\section*{The Shaik--Pross barrier and three-electron exchange parameters}

An atom transfer $\mathrm{X}+\mathrm{YZ}\to\mathrm{XY}+\mathrm{Z}$ replaces one electron-pair bond by another. We describe it with two real, normalised valence bond states: $\Phi_R$, with the bond between Y and Z, and $\Phi_P$, with the bond between X and Y. Their energy expectation values $E_R$ and $E_P$ along a reaction path are the \emph{diabatic} curves. The lower eigenvalue $E_-$ of the Hamiltonian in the space of the two states is the \emph{adiabatic} curve. All energies are potential energies at fixed nuclei, without zero-point motion.

The notation on this page is as follows.
\begin{itemize}
\item The vertical gap $G$ is $E_P-E_R$ at the reactant geometry. The reverse gap $G_{\mathrm{rev}}$ is $E_R-E_P$ at the product geometry. The mean gap is $G_0=(G+G_{\mathrm{rev}})/2$.
\item The reaction energy is $\Delta E=E_P(\text{products})-E_R(\text{reactants})$.
\item At the crossing, $E_R=E_P=E_c$. Its height is $\Delta E_c=E_c-E_R(\text{reactants})$, and $f=\Delta E_c/G$ is that height as a fraction of the gap.
\item The resonance energy is $B=E_c-E_-(\text{crossing})$.
\item The adiabatic height of the crossing is $\Delta E^\ddagger=E_-(\text{crossing})-E_R(\text{reactants})$.
\end{itemize}

\subsection*{Problem 1. The barrier formula}

Let $s=\langle\Phi_R|\Phi_P\rangle$, with $|s|<1$, and $H_{RP}=\langle\Phi_R|H|\Phi_P\rangle$. Find $B$, and express $\Delta E^\ddagger$ through $f$, $G$ and $B$.

\paragraph{Solution.} The eigenvalues $E$ satisfy the secular equation
\begin{equation}
(E_R-E)(E_P-E)-(H_{RP}-sE)^2=0 .
\label{eq:secular}
\end{equation}
At the crossing the eigenstates are $\Phi_R\pm\Phi_P$, with energies $E_c\pm\beta/(1\pm s)$, where $\beta=H_{RP}-sE_c$. We choose the sign of $\Phi_P$ so that $\beta\le0$. The sum $\Phi_R+\Phi_P$ is then the lower state, and
\begin{equation}
B=-\frac{\beta}{1+s}=\frac{sE_c-H_{RP}}{1+s}\ge0 .
\label{eq:Bgeneral}
\end{equation}
Subtracting $E_R(\text{reactants})$ from $E_-=E_c-B$ gives the Shaik--Pross formula
\begin{equation}
\Delta E^\ddagger=\Delta E_c-B=fG-B .
\label{eq:SP}
\end{equation}
This quantity is the barrier of the path under two conditions: $E_-$ equals $E_R$ at the reactant geometry, and the crossing is the highest point of $E_-$ on the path. Without these conditions, Eq.~\eqref{eq:SP} still gives the adiabatic height of the crossing, which can have either sign.

\subsection*{Problem 2. The fraction $f$ for two curve shapes}

Let a coordinate $x$ run from 0 at the reactants to 1 at the products, and put $E_R(\text{reactants})=0$. Find the crossing for (a) two parabolas of equal curvature and (b) two straight lines of equal and opposite slope. Take $|\Delta E|<G_0$.

\paragraph{Solution.} (a) Parabolas with their minima at the two ends are
\begin{equation}
E_R=\lambda x^2,\qquad E_P=\Delta E+\lambda(1-x)^2 .
\label{eq:parabolas}
\end{equation}
Their gaps are $G=\lambda+\Delta E$ and $G_{\mathrm{rev}}=\lambda-\Delta E$, so $\lambda=G_0$. The difference $E_R-E_P=G_0(2x-1)-\Delta E$ vanishes at
\begin{equation}
x_c=\frac{G_0+\Delta E}{2G_0},
\end{equation}
which lies between 0 and 1 because $|\Delta E|<G_0$. With $\Delta E_c=G_0x_c^2$, Eq.~\eqref{eq:SP} becomes
\begin{equation}
\Delta E^\ddagger=\frac{(G_0+\Delta E)^2}{4G_0}-B,
\qquad f=\frac{G_0+\Delta E}{4G_0}.
\label{eq:parabarrier}
\end{equation}
At $\Delta E=0$ the two gaps are equal and $f=1/4$.

(b) The lines $E_R=\lambda x$ and $E_P=\Delta E+\lambda(1-x)$ have the same end points as the parabolas, so again $\lambda=G_0$. Their difference is also the same, and they cross at the same $x_c$. The height is now $\Delta E_c=G_0x_c=G/2$, so $f=1/2$ for every $\Delta E$ in the stated range. The two shapes share $G$ and $\Delta E$ but differ in $f$: the end points do not determine the height of the crossing.

\subsection*{Problem 3. Testing the two conditions}

Couple the parabolas of Eq.~\eqref{eq:parabolas} with $s=0$ and a constant $H_{RP}=-B$, where $0<2B<G_0$. Find the adiabatic barrier at $\Delta E=0$. Then find how far the maximum of $E_-$ lies above its value at the crossing, to second order in $\Delta E$.

\paragraph{Solution.} Put $v=x-x_c$. The mean of the diabatic energies is $E_c+\Delta E\,v+G_0v^2$, and half their difference is $G_0v$. The lower root of Eq.~\eqref{eq:secular} is therefore
\begin{equation}
E_-=E_c+\Delta E\,v+G_0v^2-\sqrt{G_0^2v^2+B^2}.
\label{eq:lower}
\end{equation}
For $\Delta E=0$ the derivative vanishes at $v=0$, which is a maximum, and where the square root equals $G_0/2$. The latter points, $v^2=1/4-B^2/G_0^2$, are minima with $E_-=-B^2/G_0$. Measured from either minimum, the barrier is
\begin{equation}
\frac{G_0}{4}-B+\frac{B^2}{G_0}=\frac{(G_0-2B)^2}{4G_0}.
\end{equation}
A coupling that persists at the reactants thus lowers the reactant well and adds $B^2/G_0$ to Eq.~\eqref{eq:parabarrier}.

For $\Delta E\ne0$, expansion of Eq.~\eqref{eq:lower} about the crossing gives
\begin{equation}
E_-=E_c-B+\Delta E\,v-\frac{G_0(G_0-2B)}{2B}\,v^2+O(v^4).
\end{equation}
The slope at the crossing is $\Delta E$, so the maximum is displaced from it. Completing the square shows that the maximum lies above $E_c-B$ by $B\,\Delta E^2/[2G_0(G_0-2B)]$, to second order in $\Delta E$.

\subsection*{Problem 4. Three electrons in the London model}

In the London model each atom carries one electron in one orbital. Orbital overlap, ionic structures and three-atom terms are left out. Number the pairs as $1=\mathrm{XY}$, $2=\mathrm{YZ}$ and $3=\mathrm{XZ}$, and from here on measure energies from the three separated atoms. The Hamiltonian is
\begin{equation}
H=Q_{\mathrm{tot}}+K_1\Pi_1+K_2\Pi_2+K_3\Pi_3,
\qquad Q_{\mathrm{tot}}=Q_1+Q_2+Q_3 ,
\end{equation}
where $\Pi_i$ interchanges the two spins of pair $i$. The Coulomb parameter $Q_i$ and the exchange parameter $K_i$ depend on the length of that pair and vanish at infinite separation. Our sign convention is $K_i>0$ for a pair whose singlet lies below its triplet. Relate these parameters to the diatomic curves, and find $E_R$, $E_P$, $H_{RP}$ and $E_-$ for total spin $1/2$.

\paragraph{Solution.} For an isolated pair, $\Pi=-1$ in the singlet and $\Pi=+1$ in the triplet. The two curves are $E_S=Q-K$ and $E_T=Q+K$, so
\begin{equation}
Q=\tfrac12(E_S+E_T),\qquad K=\tfrac12\Delta E_{ST},\qquad \Delta E_{ST}=E_T-E_S .
\label{eq:pair}
\end{equation}
With the spins written in the order X, Y, Z, the two bond states are
\begin{equation}
\Phi_R=\frac{|{\uparrow\uparrow\downarrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle}{\sqrt2},
\qquad
\Phi_P=\frac{|{\downarrow\uparrow\uparrow}\rangle-|{\uparrow\downarrow\uparrow}\rangle}{\sqrt2}.
\end{equation}
Each is a singlet pair times one free spin, and hence a doublet. Of the three states with spin projection $1/2$, one belongs to the quartet, so $\Phi_R$ and $\Phi_P$ span the doublets of that projection. Their overlap is $s=1/2$, and it comes from the spin functions.

Interchanging spins term by term gives
\begin{equation}
\begin{aligned}
\Pi_1\Phi_R&=\Phi_R-\Phi_P, & \Pi_2\Phi_R&=-\Phi_R, & \Pi_3\Phi_R&=\Phi_P,\\
\Pi_1\Phi_P&=-\Phi_P, & \Pi_2\Phi_P&=\Phi_P-\Phi_R, & \Pi_3\Phi_P&=\Phi_R .
\end{aligned}
\end{equation}
It follows that
\begin{equation}
\begin{aligned}
(H-Q_{\mathrm{tot}})\Phi_R&=(K_1-K_2)\Phi_R+(K_3-K_1)\Phi_P,\\
(H-Q_{\mathrm{tot}})\Phi_P&=(K_3-K_2)\Phi_R+(K_2-K_1)\Phi_P .
\end{aligned}
\label{eq:action}
\end{equation}
Scalar products with $\Phi_R$ and $\Phi_P$, using $s=1/2$, give
\begin{equation}
\begin{aligned}
E_R&=Q_{\mathrm{tot}}-K_2+\tfrac12(K_1+K_3),\\
E_P&=Q_{\mathrm{tot}}-K_1+\tfrac12(K_2+K_3),\\
H_{RP}&=\tfrac12Q_{\mathrm{tot}}+K_3-\tfrac12(K_1+K_2).
\end{aligned}
\label{eq:elements}
\end{equation}
The coefficient matrix in Eq.~\eqref{eq:action} has zero trace, so its eigenvalues are plus and minus the square root of minus its determinant. The lower one gives the London formula
\begin{equation}
E_-=Q_{\mathrm{tot}}-\sqrt{K_1^2+K_2^2+K_3^2-K_1K_2-K_2K_3-K_1K_3}.
\label{eq:london}
\end{equation}

\subsection*{Problem 5. $G$ and $B$ from singlet--triplet gaps}

(a) Find $G$ when X is infinitely far from a molecule YZ of equilibrium length $r_e$. (b) Let X and Z be atoms of the same element. Find $B$ and $E_-$ at the linear geometry in which both bonds have the length $r$, taking $K_3<K_1$.

\paragraph{Solution.} (a) Equation~\eqref{eq:elements} gives $E_P-E_R=\tfrac32(K_2-K_1)$. At the reactants $K_1=K_3=0$, and Eq.~\eqref{eq:pair} yields
\begin{equation}
G=\tfrac32K_2=\tfrac34\,\Delta E_{ST}^{\mathrm{YZ}}(r_e).
\label{eq:G}
\end{equation}
The factor $3/4$ is the weight of the YZ triplet in $\Phi_P$, since the YZ singlet has the weight $s^2=1/4$. Equation~\eqref{eq:action} also shows that $\Phi_R$ is the lower eigenstate when $K_1=K_3=0$. The first condition of Problem~1 is therefore met, and the lowering of the reactant well found in Problem~3 does not arise.

(b) Symmetry gives $K_1=K_2=K(r)$, so this geometry is a crossing, with $E_c=Q_{\mathrm{tot}}-\tfrac12(K-K_3)$. From Eq.~\eqref{eq:elements}, $\beta=-\tfrac34(K-K_3)$, which is negative. Equation~\eqref{eq:Bgeneral} with $1+s=3/2$ then gives
\begin{equation}
B=\tfrac12(K-K_3)=\tfrac14\left[\Delta E_{ST}^{\mathrm{YZ}}(r)-\Delta E_{ST}^{\mathrm{XZ}}(2r)\right].
\label{eq:Bfull}
\end{equation}
When the terminal exchange $K_3$ is neglected, this reduces to
\begin{equation}
B=\tfrac14\,\Delta E_{ST}^{\mathrm{YZ}}(r).
\label{eq:B}
\end{equation}
Thus $G$ and $B$ come from one diatomic function, evaluated at the equilibrium length for $G$ and at the bond length of the crossing for $B$.

The adiabatic energy is $E_c-B=Q_{\mathrm{tot}}-K+K_3$, in agreement with Eq.~\eqref{eq:london}. In terms of the diatomic curves,
\begin{equation}
E_-=\tfrac32E_S(r)+\tfrac12E_T(r)+E_T^{\mathrm{XZ}}(2r).
\label{eq:symmetric}
\end{equation}
The terminal pair enters through its triplet curve because $\Phi_R+\Phi_P$ is an eigenstate of $\Pi_3$ with eigenvalue $+1$.

\subsection*{Problem 6. Computing $f$ from model curves}

Take three identical atoms, with a Morse singlet and a repulsive triplet:
\begin{equation}
E_S=D(y^2-2y),\qquad E_T=\tau Dy^2,\qquad y=e^{-a(r-r_e)} .
\label{eq:curves}
\end{equation}
Here $D$ is the bond energy, $a$ an inverse length and $\tau=E_T(r_e)/D$ the strength of the triplet repulsion; all three are positive. Neglect the terminal pair by putting $Q_3=K_3=0$. Choose as the crossing the symmetric linear geometry that minimises Eq.~\eqref{eq:symmetric}, and find $G$, $B$, $f$ and $\Delta E^\ddagger$.

\paragraph{Solution.} Equation~\eqref{eq:pair} gives
\begin{equation}
Q=D\left[\tfrac12(1+\tau)y^2-y\right],\qquad
K=D\left[\tfrac12(\tau-1)y^2+y\right],
\label{eq:QK}
\end{equation}
so $K>0$ for $0<y\le1$. Equation~\eqref{eq:symmetric} becomes $E_-=D[\tfrac12(3+\tau)y^2-3y]$. Its minimum is $-9D/[2(3+\tau)]$, reached at
\begin{equation}
y^\ddagger=\frac{3}{3+\tau},\qquad
r^\ddagger=r_e+\frac1a\ln\left(1+\frac{\tau}{3}\right).
\label{eq:geometry}
\end{equation}
Since $r^\ddagger>r_e$, the gap that enters $B$ is that of a stretched bond. Equations~\eqref{eq:G} and \eqref{eq:B} give
\begin{equation}
G=\tfrac34(1+\tau)D,\qquad
B=\frac{3(3+5\tau)}{4(3+\tau)^2}\,D .
\label{eq:GBmodel}
\end{equation}

The reactants have the energy $-D$, and $E_c=2Q-K/2$. The height of the crossing can therefore be written as
\begin{equation}
\Delta E_c=\left[E_S(r^\ddagger)+D\right]+\left[\tfrac14E_S(r^\ddagger)+\tfrac34E_T(r^\ddagger)\right].
\label{eq:split}
\end{equation}
The first bracket is the cost of stretching YZ. The second is the interaction of X with Y in the state $\Phi_R$, where that pair is one quarter singlet and three quarters triplet. Inserting $y^\ddagger$ and dividing by $G$ gives
\begin{equation}
f=\frac{4\tau^2+21\tau-9}{3(1+\tau)(3+\tau)^2}.
\label{eq:f}
\end{equation}
Equation~\eqref{eq:SP} now yields
\begin{equation}
\Delta E^\ddagger=fG-B=\frac{2\tau-3}{2(3+\tau)}\,D ,
\label{eq:height}
\end{equation}
which equals the minimum of $E_-$ found above, measured from $-D$.

\subsection*{Problem 7. Saddle point or well?}

For the model of Problem~6, decide whether the crossing is a saddle point or a local minimum among linear geometries.

\paragraph{Solution.} Use the values $y_1$ and $y_2$ of $y$ for the two bonds as coordinates. They are monotonic in the bond lengths, so the type of a stationary point is unchanged. The energy is symmetric under $y_1\leftrightarrow y_2$ and has a minimum along $y_1=y_2$. The crossing is therefore stationary, the symmetric and antisymmetric displacements do not mix at second order, and the antisymmetric one decides the type.

Put $y_{1,2}=y^\ddagger\pm\delta$, and let $Q$ and $K$ denote the values at $y^\ddagger$. From Eq.~\eqref{eq:QK}, $Q_1+Q_2=2Q+(1+\tau)D\delta^2$. The mean and half the difference of $K_1$ and $K_2$ are
\begin{equation}
\bar K=K+\tfrac12(\tau-1)D\delta^2,\qquad
\kappa=\frac{4\tau D}{3+\tau}\,\delta .
\end{equation}
The square root in Eq.~\eqref{eq:london} is $\sqrt{\bar K^2+3\kappa^2}=\bar K+\tfrac32\kappa^2/K+O(\delta^4)$. With $K=2B$ from Eq.~\eqref{eq:GBmodel}, the energy change to second order is
\begin{equation}
E_-(\delta)-E_-(0)=\left[\frac{3+\tau}{2}-\frac{16\tau^2}{3+5\tau}\right]D\delta^2
=\frac{9(1-\tau)(1+3\tau)}{2(3+5\tau)}\,D\delta^2 .
\label{eq:curvature}
\end{equation}
Equations~\eqref{eq:height} and \eqref{eq:curvature} separate three cases.
\begin{itemize}
\item For $\tau<1$, that is $G<\tfrac32D$, the crossing is a local minimum below the reactants.
\item For $1<\tau<\tfrac32$ it is a saddle point below the reactants.
\item For $\tau>\tfrac32$, that is $G>\tfrac{15}{8}D$, it is a saddle point above the reactants.
\end{itemize}
In this model the ratio of the vertical gap to the bond energy fixes both the type of the symmetric structure and the sign of $\Delta E^\ddagger$.

\subsection*{Problem 8. Application to $\mathrm{Na}+\mathrm{Na}_2$}

Represent each sodium atom by a closed core and one $s$ electron, and use the curves of Eq.~\eqref{eq:curves}. Take the assumed model parameters $D=0.75$~eV, $r_e=3.0$~\AA, $a=0.8$~\AA$^{-1}$ and $\tau=0.5$. All numbers below are results of this model of the linear exchange $\mathrm{Na}+\mathrm{Na}_2\to\mathrm{Na}_2+\mathrm{Na}$.

(a) Find $G$, $B$, $f$ and $\Delta E^\ddagger$, and classify the symmetric structure. (b) Compare with the values of $f$ from Problem~2. (c) Restore the terminal pair at the same geometry. (d) Repeat (a) for the assumed alternatives $\tau=0.25$, $1.25$ and $2.0$.

\paragraph{Solution.} (a) The reaction exchanges identical atoms, so $\Delta E=0$ and $G_0=G$. At equilibrium the singlet--triplet gap is $(1+\tau)D=1.125$~eV, and Eq.~\eqref{eq:G} gives $G=0.844$~eV. By Eq.~\eqref{eq:geometry}, both bonds at the crossing have the length $r^\ddagger=3.19$~\AA. The gap of this stretched bond is $1.010$~eV, and Eq.~\eqref{eq:B} gives $B=0.253$~eV.

In Eq.~\eqref{eq:split} the stretching costs $15.3$~meV and the interaction of X with Y adds $23.0$~meV. Their sum is $\Delta E_c=38.3$~meV, so $f=0.0454$, as Eq.~\eqref{eq:f} also gives. Hence
\begin{equation}
\Delta E^\ddagger=fG-B=0.038~\mathrm{eV}-0.253~\mathrm{eV}=-0.214~\mathrm{eV}.
\end{equation}
The resonance energy exceeds the height of the diabatic crossing. Because $\tau<1$, the symmetric $\mathrm{Na}_3$ of the model is a local minimum among linear geometries. The second condition of Problem~1 is not met, and $-\Delta E^\ddagger$ is the binding energy of this structure relative to $\mathrm{Na}+\mathrm{Na}_2$.

(b) With the same $G$ and $B$, equal parabolas give $G/4-B=-0.042$~eV and straight lines give $G/2-B=0.169$~eV. The two shapes predict opposite signs. Both lie above the result of (a), because the model's own $f$ is smaller than $1/4$. In the second bracket of Eq.~\eqref{eq:split}, the singlet attraction of $-184$~meV cancels most of the triplet repulsion of $207$~meV.

(c) The terminal atoms are $2r^\ddagger=6.39$~\AA\ apart, where $y=0.0666$. Equation~\eqref{eq:QK} gives $Q_3=-47.5$~meV and $K_3=49.2$~meV, so $K_3<K$ as Problem~5 requires. The gap $G$ is unchanged. By Eq.~\eqref{eq:Bfull}, $B$ falls by $K_3/2=24.6$~meV. By Eq.~\eqref{eq:elements}, $\Delta E_c$ changes by $Q_3+K_3/2=-22.9$~meV. The net change of $\Delta E^\ddagger$ is
\begin{equation}
Q_3+K_3=E_T(2r^\ddagger)=1.7~\mathrm{meV},
\end{equation}
as Eq.~\eqref{eq:symmetric} requires. The terminal pair thus lowers $B$ by $9.7$ per cent, while it changes the binding energy by less than one per cent.

(d) With the terminal pair neglected and $D$ fixed, Eqs.~\eqref{eq:GBmodel}, \eqref{eq:f} and \eqref{eq:height} give the following values, which do not depend on $a$ or $r_e$.

\begin{center}
\begin{tabular}{cccccl}
\hline
$\tau$ & $G$ (eV) & $f$ & $B$ (eV) & $\Delta E^\ddagger$ (eV) & Symmetric structure\\
\hline
$0.25$ & $0.703$ & $-0.088$ & $0.226$ & $-0.288$ & local minimum\\
$0.5$ & $0.844$ & $0.045$ & $0.253$ & $-0.214$ & local minimum\\
$1.25$ & $1.266$ & $0.193$ & $0.288$ & $-0.044$ & saddle below reactants\\
$2.0$ & $1.688$ & $0.218$ & $0.292$ & $0.075$ & saddle above reactants\\
\hline
\end{tabular}
\end{center}

In the first row $f$ is negative, so the diabatic crossing itself lies below the reactants. From the first row to the last, $B$ rises by $0.066$~eV and $fG$ by $0.430$~eV, so the change of sign comes from the height of the crossing. For the assumed bond energy, the model's symmetric linear $\mathrm{Na}_3$ is a local minimum when $\Delta E_{ST}(r_e)$ is below $2D=1.50$~eV, and it lies above $\mathrm{Na}+\mathrm{Na}_2$ when that gap exceeds $\tfrac52D=1.875$~eV.

The triplet repulsion $\tau$ varies continuously in the figure, which shows $fG$, $B$ and their difference $\Delta E^\ddagger$ for $D=0.75$~eV with the terminal pair neglected. The resonance energy changes little, while the height of the diabatic crossing rises steadily and overtakes it at $\tau=\tfrac32$. The symmetric structure turns from a local minimum into a saddle point earlier, at $\tau=1$, where it still lies below the reactants.

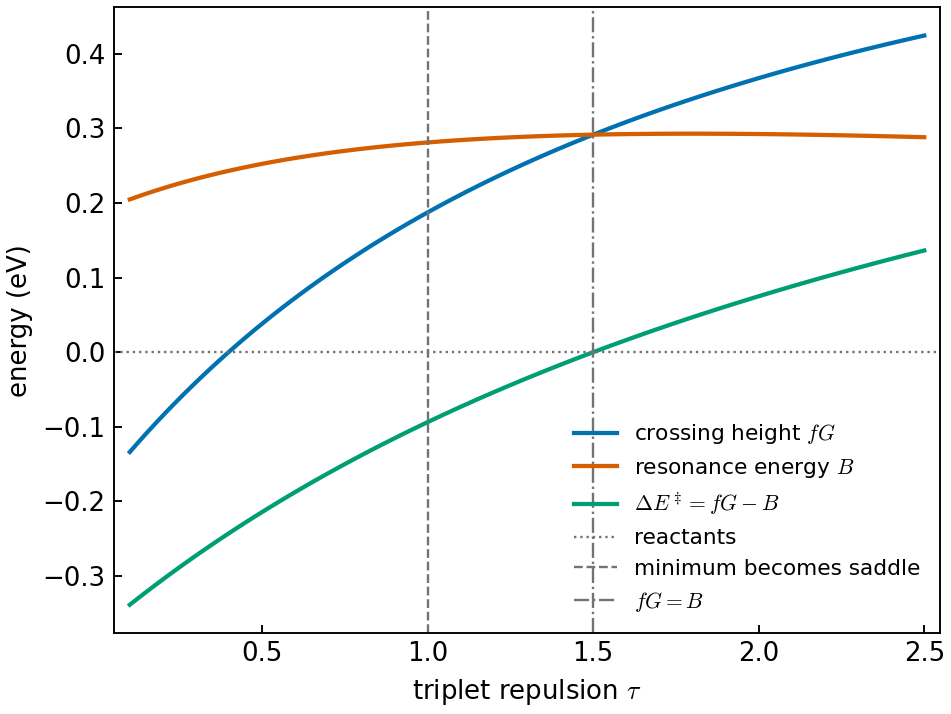

